# Coercive field of a homogeneous Landau ferroelectric gate layer

A ferroelectric gate layer carries a uniform polarisation $P$ along the film normal, under a uniform field $E$ in the same direction. Its energy density is

$$u(P;E)=\frac{a}{2}P^2+\frac{b}{4}P^4-EP,\qquad a<0,\quad b>0 .$$

The two results derived below are

$$P_r=\sqrt{\frac{|a|}{b}},\qquad E_c=\frac{2|a|P_r}{3\sqrt3}.$$

## Conventions

SI units are used. $P$ and $E$ are components along a fixed normal and can have either sign. $E$ is the macroscopic field inside the ferroelectric, and the potential drop across a layer of thickness $d$ is counted as $V=Ed$. The coefficient $a$ has the unit V m/C and $b$ has the unit V m⁵/C³. Both are constants during switching.

The remanent polarisation $P_r$ is the magnitude of $P$ in a stable state at $E=0$. The intrinsic coercive field $E_c$ is the threshold field at which a uniform layer, prepared with its polarisation opposed to the field, reverses. The layer is prepared at $P=-P_r$ and the field is positive. The opposite case follows from $u(-P;-E)=u(P;E)$.

The field that holds a given $P$ stationary is obtained from $\partial u/\partial P=0$:

$$E=e(P),\qquad e(P)=-|a|P+bP^3. \tag{1}$$

At $E=0$ the solutions are $P=0$ and $P=\pm\sqrt{|a|/b}$. The curvature of the energy is

$$\frac{\partial^2u}{\partial P^2}=-|a|+3bP^2 . \tag{2}$$

It equals $-|a|$ at $P=0$, which is a maximum, and $2|a|$ at the two outer solutions, which are minima. This proves $P_r=\sqrt{|a|/b}$.

## First derivation: the minimum disappears in a slow ramp

The field is raised from zero so slowly that the polarisation stays in its local energy minimum for as long as that minimum exists. The task is to find the field at which the minimum ends.

**Where the state is stable.** By (2), the curvature vanishes at $P=\pm P_s$, with

$$P_s=\sqrt{\frac{|a|}{3b}}=\frac{P_r}{\sqrt3}. \tag{3}$$

It is positive for $|P|>P_s$ and negative for $|P|<P_s$. The starting state $-P_r$ lies below $-P_s$, in the stable range.

**How the state moves.** The curvature (2) is also the slope $e'(P)$. The function $e(P)$ therefore has three monotonic pieces:

- For $P<-P_s$ it rises from $-\infty$ to $e(-P_s)$.
- For $-P_s<P<P_s$ it falls from $e(-P_s)$ to $e(P_s)=-e(-P_s)$.
- For $P>P_s$ it rises from $e(P_s)$ to $+\infty$.

For each field with $0\le E<e(-P_s)$, the first piece contains one solution of $E=e(P)$. It is a minimum, and it moves continuously from $-P_r$ towards $-P_s$ as the field rises. The layer follows this solution.

**Where the branch ends.** The largest field on the first piece is its end value. Equation (3) gives $bP_s^2=|a|/3$, so that

$$e(-P_s)=|a|P_s-bP_s^3=P_s\left(|a|-\frac{|a|}{3}\right)=\frac{2|a|P_s}{3}=\frac{2|a|P_r}{3\sqrt3}. \tag{4}$$

**What happens at the end.** At this field the first and second derivatives of $u$ vanish at $P=-P_s$, while the third derivative is $6bP=-6bP_s$. With $P=-P_s+x$ the energy changes by

$$\Delta u=-bP_sx^3+\frac{b}{4}x^4 ,$$

which is negative for small positive $x$. The point is an inflection, and the energy falls towards larger $P$. The layer leaves it in that direction.

**Where the layer arrives.** The third piece of $e(P)$ contains the remaining solution at the same field. It is $P=2P_s$, because

$$e(2P_s)=2P_s\left(-|a|+4bP_s^2\right)=2P_s\,\frac{|a|}{3}=e(-P_s).$$

The curvature there is $-|a|+12bP_s^2=3|a|$, so this state is a minimum. The polarisation jumps from $-P_r/\sqrt3$ to $2P_r/\sqrt3$ and passes through zero during the jump. The field at which the minimum is lost is therefore also the field at which the slow loop crosses $P=0$.

At which field does the slowly ramped layer lose its minimum, and where does it arrive? The plot shows $e(P)$ in units of $e(-P_s)$ against $P/P_r$, a form that is the same for all $a<0$ and $b>0$. The horizontal line touches the curve at the end of the first piece, $P=-P_s$, and meets it again only on the third piece, at $P=2P_s$.

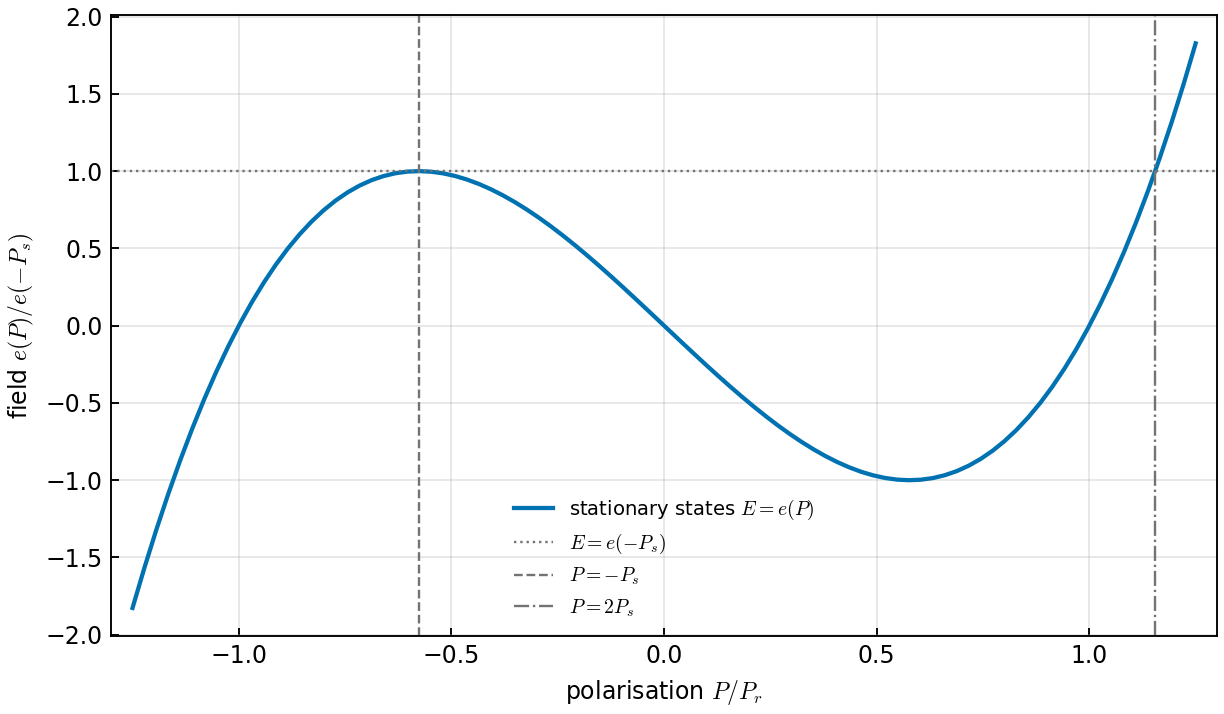

For any larger field, the first two pieces of $e(P)$ contain no solution and the third contains one. The reversed state is then the sole minimum. The threshold is (4):

$$E_c=\frac{2|a|P_r}{3\sqrt3}.$$

## Second derivation: relaxation after a field step

The second method follows the polarisation in time under a constant field. It finds the threshold from an algebraic factorisation, without locating a maximum of $e(P)$.

The polarisation obeys the relaxational law

$$\gamma\frac{dP}{dt}=-\frac{\partial u}{\partial P}=E+|a|P-bP^3,\qquad \gamma>0, \tag{5}$$

with constant $\gamma$. At $t=0$ the layer is at $P=-P_r$ and the field steps from zero to a constant value $E>0$. The layer reverses if $P$ reaches positive values.

**A field at which the rate touches zero.** A field $E_0$ is sought for which the right-hand side of (5) has a double zero at a negative polarisation $-q$:

$$E_0+|a|P-bP^3=b\,(p-P)(P+q)^2,\qquad q>0. \tag{6}$$

Expansion of the right-hand side gives

$$b\left[-P^3+(p-2q)P^2+(2pq-q^2)P+pq^2\right].$$

Comparison of the coefficients yields three conditions:

1. The quadratic term is absent on the left, hence $p=2q$.
2. The linear term requires $b(2pq-q^2)=3bq^2=|a|$, hence $q=P_r/\sqrt3$.
3. The constant term requires $E_0=bpq^2=2bq^3$.

With $bq^2=|a|/3$, the third condition becomes

$$E_0=\frac{2|a|q}{3}=\frac{2|a|P_r}{3\sqrt3}. \tag{7}$$

For any applied field, (5) can now be written as

$$\gamma\frac{dP}{dt}=(E-E_0)+b\,(2q-P)(P+q)^2. \tag{8}$$

It remains to prove that $E_0$ separates reversal from its absence.

**Field above $E_0$.** For $P\le2q$ the second term of (8) is not negative, so $\gamma\,dP/dt\ge E-E_0>0$. The polarisation rises from $-P_r$ and reaches zero after a time $t_0$ with

$$t_0\le\frac{\gamma P_r}{E-E_0}.$$

At $P=0$ the rate is $E/\gamma>0$, and $P$ becomes positive. The layer reverses.

**Field below $E_0$.** At $P=-q$ the rate is $(E-E_0)/\gamma<0$. The starting value $-P_r$ lies below $-q$. A continuous path to zero would have to reach $-q$ from below for a first time, and its rate at that moment could not be negative. This contradicts (8), so the layer does not reverse.

**Field equal to $E_0$.** With $x=P+q$, the law becomes $\gamma\,dx/dt=b(3q-x)x^2$. The path starts at negative $x$ and approaches $x=0$. The time required to reach it contains the integral of $1/x^2$ up to $x=0$, which diverges. The layer does not reverse in finite time.

Reversal thus occurs precisely for $E>E_0$, and the threshold is $E_c=E_0$, in agreement with (4).

### Delay above the threshold

The same factorisation gives the time to reach $P=0$. Let $\delta=E/E_c-1>0$ and $s=P/q$. Linearisation of (5) about $-P_r$ at zero field gives the relaxation time $\tau=\gamma/(2|a|)$. With $E_c=2bq^3$ and $bq^2=|a|/3$, equation (8) leads to

$$\frac{t_0}{\tau}=6\int_{-\sqrt3}^{0}\frac{ds}{2\delta+(2-s)(s+1)^2}. \tag{9}$$

For small $\delta$, set $s+1=y\sqrt{2\delta/3}$. The integral becomes

$$\frac{t_0}{\tau}=\sqrt{\frac{6}{\delta}}\int\frac{dy}{1+y^2\left[1-(s+1)/3\right]} .$$

Over the whole path $s+1\le1$, so the bracket is at least $2/3$ and the integrand is bounded by the integrable function $1/(1+2y^2/3)$. As $\delta\to0$, the limits of $y$ tend to $\pm\infty$ and the bracket tends to 1 at fixed $y$. By dominated convergence the integral tends to $\pi$, and

$$\frac{t_0}{\tau}\sim\pi\sqrt{\frac{6}{\delta}}\qquad(\delta\to0). \tag{10}$$

| $\delta=E/E_c-1$ | $t_0/\tau$ from (9) | $\pi\sqrt{6/\delta}$ |
|---:|---:|---:|
| 0.0001 | 765 | 770 |
| 0.01 | 72.8 | 77.0 |
| 1 | 4.03 | 7.70 |

The integrand in (9) decreases as $\delta$ increases, so a larger field shortens the delay. A field pulse of finite length needs an amplitude above $E_c$, and the required excess tends to zero as the pulse length tends to infinity.

## Values for a model AlScN gate film

The following numbers belong to a model film that represents an AlScN gate layer. Its remanent polarisation is assumed to be 1 C/m², and its differential susceptibility at remanence is assumed to be $\chi=$ 15. The thickness is 10 nm.

The susceptibility fixes $a$. Along a stable branch $dP/dE=1/e'(P)$, which at $P=\pm P_r$ equals $1/(2|a|)$. Setting this equal to $\varepsilon_0\chi$ gives

$$|a|=\frac{1}{2\varepsilon_0\chi},\qquad b=\frac{|a|}{P_r^2},\qquad E_c=\frac{P_r}{3\sqrt3\,\varepsilon_0\chi}. \tag{11}$$

| Quantity | Model value |
|---|---:|
| $\lvert a\rvert$ | 3.76 × 10⁹ V m/C |
| $b$ | 3.76 × 10⁹ V m⁵/C³ |
| Polarisation magnitude $P_s$ at the loss of stability | 0.577 C/m² |
| Coercive field $E_c$ | 1.45 V/nm |
| Potential drop $E_cd$ | 14.5 V |

At fixed $\chi$, the coercive field is proportional to $P_r$. In this model a larger remanent polarisation therefore raises the potential drop needed for homogeneous reversal by the same factor.

## What each route assumes

### Premises shared by both routes

Both derivations take a single polarisation component that is uniform throughout the layer, a quartic energy with constant $a<0$ and $b>0$, and no built-in field. Reversal through domains is excluded by the uniformity of $P$. Thermal passage over the energy barrier is excluded as well, because the polarisation follows a minimum in the first route and a noise-free equation in the second.

Both also take the field inside the ferroelectric as the controlled quantity. A linear interface layer in series changes this premise. Let its thickness be $t_i$ and its relative permittivity $\varepsilon_i$, let the boundary between the layers carry no free charge, and let $V$ now be the total potential drop across both layers. Continuity of the displacement and addition of the potential drops give

$$\varepsilon_0E+P=\varepsilon_0\varepsilon_iE_i,\qquad V=Ed+E_it_i .$$

Elimination of the interface field $E_i$ yields

$$E=\frac{V}{d_e}-\kappa P,\qquad d_e=d+\frac{t_i}{\varepsilon_i},\qquad \kappa=\frac{t_i}{\varepsilon_0(\varepsilon_id+t_i)} .$$

Inserted in (5), this replaces $E$ by $V/d_e$ and $|a|$ by $|a|-\kappa$. For $\kappa<|a|$, the second derivation applies with these replacements. The layer now starts from its zero-voltage state $P=-\sqrt{(|a|-\kappa)/b}$, and the threshold voltage is

$$V_{\mathrm{th}}=d_e\,\frac{2(|a|-\kappa)^{3/2}}{3\sqrt{3b}} . \tag{12}$$

For an assumed interface layer of 1 nm with an assumed relative permittivity of 10, the model film has $V_{\mathrm{th}}=$ 8.63 V. This is below the value $E_cd$ of the film without an interface layer. The threshold voltage of a stack therefore does not yield $E_c$ by division by the ferroelectric thickness.

### Premises of the first route

The first route assumes a ramp slow enough for the polarisation to remain in its local minimum until that minimum vanishes. It also assumes that the layer then moves towards lower energy and settles in the remaining minimum. It needs no equation of motion and no value of $\gamma$. Its central step is the search for the end of a stable branch through the sign of the curvature.

### Premises of the second route

The second route assumes the first-order law (5), without inertia, and a constant field held for an unlimited time. It does not assume that the polarisation stays in equilibrium while the field changes. The position of the threshold follows from the sign of the rate and from the divergent time at $E=E_0$, so it is independent of the value of $\gamma$. The delay is proportional to $\gamma$ through $\tau$. The central step is the factorisation (6), which relies on the cubic form of $e(P)$.